Lecturer: Take a cubic silicide film bonded to silicon, strained by the same amount e in every direction of its plane and free at its top surface. Its in-plane stress is σ = Y e, and the biaxial moduli for the two orientations are

Y₀₀₁ = C₁₁ + C₁₂ − 2C₁₂²/C₁₁,
Y₁₁₁ = 6C₄₄(C₁₁ + 2C₁₂)/(C₁₁ + 2C₁₂ + 4C₄₄).   (1)

Student: Those don't look like two cases of one law. What are you assuming?

Lecturer: Linear elasticity at small strain, and a uniform single-crystal film, much wider than it is thick, considered away from its edges. For now the substrate is rigid. Tension is positive. In the cube axes Hooke's law reads σxx = C₁₁εxx + C₁₂(εyy + εzz) and σxy = 2C₄₄εxy, with cyclic permutations, where ε is the tensor strain measured from the stress-free crystal. The film is coherent, with its cube axes parallel to those of the silicon. Hence e = (a_s − a_f)/a_f, where a_s and a_f are the stress-free lattice constants of substrate and film.

Student: Then where is the film thickness h_f? I would expect a thicker film to carry more stress.

Lecturer: The inputs are three stiffnesses, which are pressures, the pure number e, and h_f. No combination of pressures makes a length to cancel h_f, so it cannot enter the stress. Linearity makes σ proportional to e, and Y must be one stiffness times a function of two stiffness ratios. Thickness enters the force per unit width, Y e h_f. It also enters the stored energy per unit area, Y e² h_f, because each of the two in-plane directions contributes σe/2 to the energy density.

Student: Two ratios still leave a whole plane of cases to explore.

Lecturer: For each orientation they reduce to one. Define

B = (C₁₁ + 2C₁₂)/3,   C′ = (C₁₁ − C₁₂)/2,

and split the strain into the dilatation θ = tr ε and a traceless part. Hooke's law then gives a mean stress Bθ, multiplies the diagonal elements of the traceless part by 2C′, and multiplies its off-diagonal elements by 2C₄₄. The energy becomes a sum of squares weighted by B, C′ and C₄₄. We assume a stable crystal, so all three are positive.

Let n be the unit normal, I the unit tensor and e⊥ the strain along n. Try

ε = e I + (e⊥ − e) n⊗n,

which has θ = 2e + e⊥ and the traceless part (e⊥ − e)(n⊗n − I/3). For n along [001] that part is diagonal. For n along [111] every element of n⊗n is 1/3, so its diagonal vanishes. In each case a single shear modulus G acts: G = C′ on (001) and G = C₄₄ on (111). The stress tensor is

Bθ I + 2G(e⊥ − e)(n⊗n − I/3).

Student: But a free surface imposes three conditions, and your guess has one unknown.

Lecturer: This stress is built from I and n⊗n, so its traction on the surface points along n, and the two shear conditions are already met. It is uniform, so it is in equilibrium. The remaining condition is Bθ + (4/3)G(e⊥ − e) = 0, which gives

e⊥ = −r e,   r = (6B − 4G)/(3B + 4G).

Insert that in the in-plane stress, Bθ − (2/3)G(e⊥ − e), and you obtain

Y = 18BG/(3B + 4G),   or   1/Y = 1/(6G) + 2/(9B).   (2)

With G = C₄₄ this is Y₁₁₁. With G = C′ the denominator is 3C₁₁, so Y₀₀₁ = (C₁₁ + 2C₁₂)(C₁₁ − C₁₂)/C₁₁, which multiplies out to the first line of (1). Both moduli are one law, in which a shear compliance and a volume compliance add.

Student: The minus sign in Y₀₀₁ still worries me. Can't a large C₁₂ make the modulus negative?

Lecturer: Put t = C₁₂/C₁₁. Then Y₀₀₁/C₁₁ = (1 + 2t)(1 − t). Stability confines t to −1/2 < t < 1, where both factors are positive. The modulus tends to zero at the two ends, where B or C′ vanishes, and at fixed C₁₁ it peaks at 9C₁₁/8 for t = 1/4.

Student: So what is the one ratio, and what are its limits?

Lecturer: Take the ratio of the two compliances in (2), x = 4G/(3B). Then

Y = 6G/(1 + x) = (9B/2)/(1 + 1/x),   r = (2 − x)/(1 + x).   (3)

Geometric series give the two regimes:

x ≪ 1:   Y = 6G(1 − x + …),   r = 2 − 3x + …
x ≫ 1:   Y = (9B/2)(1 − 1/x + …),   r = −1 + 3/x + …

By (3), the asymptote 6G exceeds Y by the fraction x, and 9B/2 exceeds it by the fraction 1/x. To be within a tenth of Y, the first needs x ≤ 1/10 and the second x ≥ 10. They cross at x = 1, or G = 3B/4, where Y is half of either.

Student: I don't believe the first limit. Send B to infinity and the film is incompressible. How can its modulus stay at 6G?

Lecturer: Its surface is free to move. As x goes to zero, e⊥ goes to −2e, so the film changes shape at constant volume and pays in shear energy. In the opposite limit e⊥ goes to +e, so it keeps its shape and pays for a change of volume. In general θ = 3xe/(1 + x), and the share of the energy stored in dilatation is

(Bθ²/2)/(Y e²) = x/(1 + x).

At the crossover the two shares are equal. They are also the local scaling exponents: differentiating (2) gives ∂ln Y/∂ln B = x/(1 + x) and ∂ln Y/∂ln G = 1/(1 + x).

Student: Then the normal strain ought to change sign at x = 1 too.

Lecturer: At x = 1 you have r = 1/2, so a stretched film still gets thinner. The sign changes at x = 2. On (001), where r = 2C₁₂/C₁₁, that is the point C₁₂ = 0.

Student: What about orientation? If C₄₄ is twice C′, isn't the (111) film twice as stiff?

Lecturer: It gains less, because the volume compliance is common to both. Define the anisotropy A = C₄₄/C′ and let x₀ be the value of x on (001). On (111), x is then Ax₀, and

Q = Y₁₁₁/Y₀₀₁ = A(1 + x₀)/(1 + Ax₀) = 1 + (A − 1)/(1 + Ax₀).   (4)

So Q lies between 1 and A, and (111) is the stiffer orientation when A > 1 and the softer when A < 1. At fixed x₀, expanding (4) gives

Ax₀ ≪ 1:   Q = A(1 + x₀)(1 − Ax₀ + …)
A near 1:   Q = 1 + (A − 1)/(1 + x₀) − x₀(A − 1)²/(1 + x₀)² + …
Ax₀ ≫ 1:   Q = (1 + 1/x₀)(1 − 1/(Ax₀) + …)

The ratio first grows in proportion to A and then saturates at 1 + 1/x₀. The crossover is at A = 1/x₀, where the (111) film passes through x = 1.

Student: Where does NiSi₂ on Si(001) fall among these regimes?

Lecturer: For silicon we use the compiled values C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa (Oses 2018, temperature not stated). In place of NiSi₂ we take a model cubic silicide with assumed constants C₁₁ = 220 GPa, C₁₂ = 120 GPa and C₄₄ = 40 GPa. Every film number that follows belongs to this model and is no measured property of NiSi₂. The bulk moduli are B = 153 GPa for the film and 97.8 GPa for silicon, and (3) gives

Film (001):   G = 50 GPa,   x = 0.435,   r = 1.09,   Y = 209 GPa
Film (111):   G = 40.0 GPa,   x = 0.348,   r = 1.23,   Y = 178 GPa
Silicon (001):   G = 50.9 GPa,   x = 0.693,   r = 0.772,   Y = 180 GPa
Silicon (111):   G = 79.5 GPa,   x = 1.08,   r = 0.440,   Y = 229 GPa

The model film has A = 0.800 and Q = 0.852, so it is softer on (111). Silicon has A = 1.56 and Q = 1.27, so it is stiffer on (111), and its two orientations lie on opposite sides of x = 1.

Student: The film has x below 1. May I just use 6G?

Lecturer: On (001) that gives 300 GPa, too high by 43.5 %. Keeping the first correction gives 6G(1 − x) = Y(1 − x²), or 170 GPa, too low by 18.9 %. All four values of x lie between 1/10 and 10, so neither asymptote comes within a tenth of any of these moduli. The regime does tell you which constant matters more: the (001) film's modulus has the local exponent 0.697 in C′ and 0.303 in B, and it is independent of C₄₄.

Compare the full law (3) with its two asymptotes, all divided by 9B/2 and plotted against x on logarithmic axes. At fixed B the modulus follows 6G for small x, levels off at 9B/2 for large x, and is half of either where they cross. Our four cases, each scaled by its own B, lie on the bend between the regimes, from x = 0.348 for the (111) film to x = 1.08 for (111) silicon.

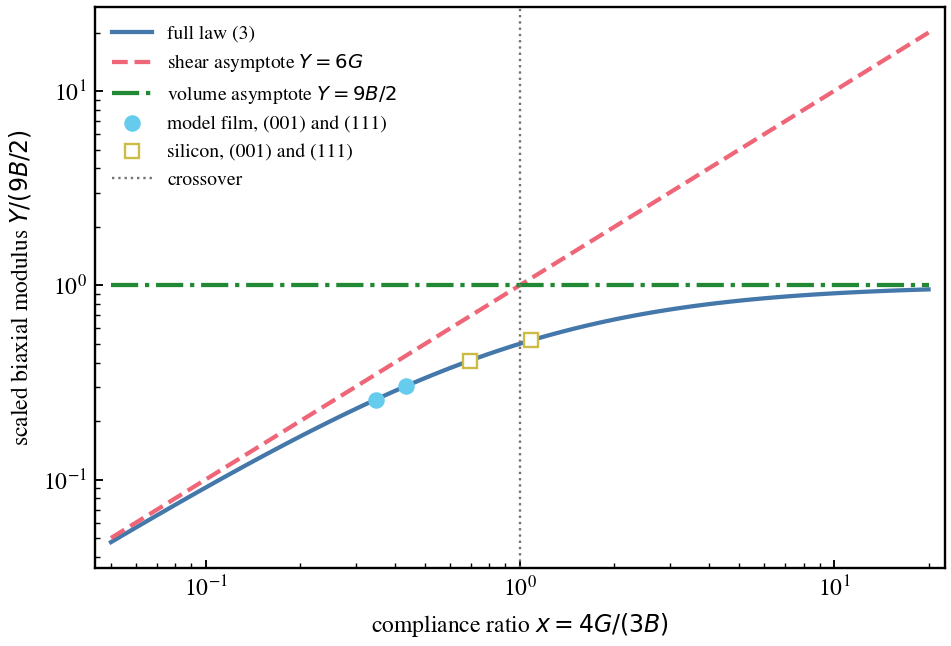

Student: And the stress itself?

Lecturer: Assume a misfit e₀ = −0.5 % at 293 K, and take h_f = 20 nm on (001). The stress is −1.05 GPa, a compression. The normal strain is +0.545 %, and the stored energy is 0.105 J/m². Stress and normal strain scale as e, and the energy as e².

Student: You treat e as fixed, but both lattices expand when heated.

Lecturer: Let their linear expansion coefficients be α_s and α_f. As a further premise, hold these and the stiffnesses constant over a temperature change ΔT. To first order in the small strains,

e = e₀ + (α_s − α_f)ΔT,   σ = Y e₀(1 + ΔT/T*),   T* = e₀/(α_s − α_f).

For |ΔT| ≪ |T*| the misfit leads, with the relative correction ΔT/T*. For |ΔT| ≫ |T*| the thermal term leads, with the relative correction T*/ΔT. The modulus cancels from T*, so this crossover is the same for both orientations. With the compiled α_s = 2.6 ppm/K at 293 K (Kaye and Laby Online) and an assumed α_f = 12 ppm/K, the (001) stress changes by −1.97 MPa/K. In the model, heating by T* = 532 K doubles the compression.

Student: My main objection is the rigid substrate. By your own numbers, silicon on (001) is softer than the film.

Lecturer: Then let it stretch and bend. Its thickness h_s supplies the second length that was missing, and there are two new ratios, m = Y_f/Y_s and η = h_f/h_s, where Y_f and Y_s are the (001) moduli of film and substrate. Treat the pair as a plate without external loads, away from its edges, with a deflection small compared with its thickness.

Measure z from the interface, positive into the film. The elastic in-plane strain is b − κz in the substrate and e + b − κz in the film. Here b is the substrate's strain at the interface, and the curvature κ is positive when the film side is concave. Each slice is in equal biaxial strain with no normal stress, so (2) applies to it. The net force and the net moment vanish:

(1 + mη)b + (1 − mη²)κh_s/2 = −mηe,
(1 − mη²)b/2 + (1 + mη³)κh_s/3 = mη²e/2.

With D = 1 + 4mη + 6mη² + 4mη³ + m²η⁴, the solution is b = −mη(4 + 3η + mη³)e/D and

κ = 6mη(1 + η)e/(h_s D).   (5)

The mean film stress is the value at z = h_f/2:

⟨σ⟩ = Y_f e (1 + mη³)/D.   (6)

Student: So when do I get Y_f e back?

Lecturer: Expand (5) and (6) for small η at fixed m:

⟨σ⟩ = Y_f e (1 − 4mη + …),
κ = [6Y_f e h_f/(Y_s h_s²)] [1 + (1 − 4m)η + …].

The leading term of κ is Stoney's formula. The substrate acts as rigid when η and 4mη are both small, which a thick substrate achieves even if it is the softer material. For large η,

⟨σ⟩ = (Y_s e h_s/h_f) [1 − 4/(mη) + …],
κ = [6Y_s e h_s/(Y_f h_f²)] [1 + (1 − 4/m)/η + …].

The layers have exchanged roles. The silicon takes up the misfit, and the film's modulus drops out of its leading mean stress.

The two curvature asymptotes cross at η = m^(−2/3). By (6), the mean stress has fallen to half of Y_f e when

4mη + 6mη² + 2mη³ + m²η⁴ = 1,

which has one positive root because the left side rises steadily from zero.

Student: How far is our film from those crossovers?

Lecturer: With m = 1.16, the curvature asymptotes cross at η = 0.906, and the stress is halved at η = 0.170. For our film the halving needs silicon 118 nm thick, in a piece narrow enough to keep the deflection small. On a substrate 0.5 mm thick, η is 4.00 × 10⁻⁵ and the stress is reduced by the fraction 1.86 × 10⁻⁴. The plate bends with the film side convex and a radius of curvature of 359 m. A piece of radius L = 10 mm then deflects by |κ|L²/2 = 139 nm, less than a thousandth of its thickness, in keeping with the plate premise.

Student: Could such a curvature replace your assumed stiffnesses with measured ones?

Lecturer: For two of the three. In the thin-film regime, with e, Y_s and both thicknesses known, the curvature gives Y_f. The normal strain gives r. Inverting (3) for the film then yields

G = Y_f/[2(1 + r)],   B = 2Y_f/[3(2 − r)].

On (001) these are C′ and B, and they fix C₁₁ = B + 4C′/3 and C₁₂ = B − 2C′/3. Since C₄₄ enters neither Y₀₀₁ nor r on (001), it takes a second orientation. With B known, the modulus of a (111) film supplies it through (2): 1/C₄₄ = 6/Y₁₁₁ − 4/(3B).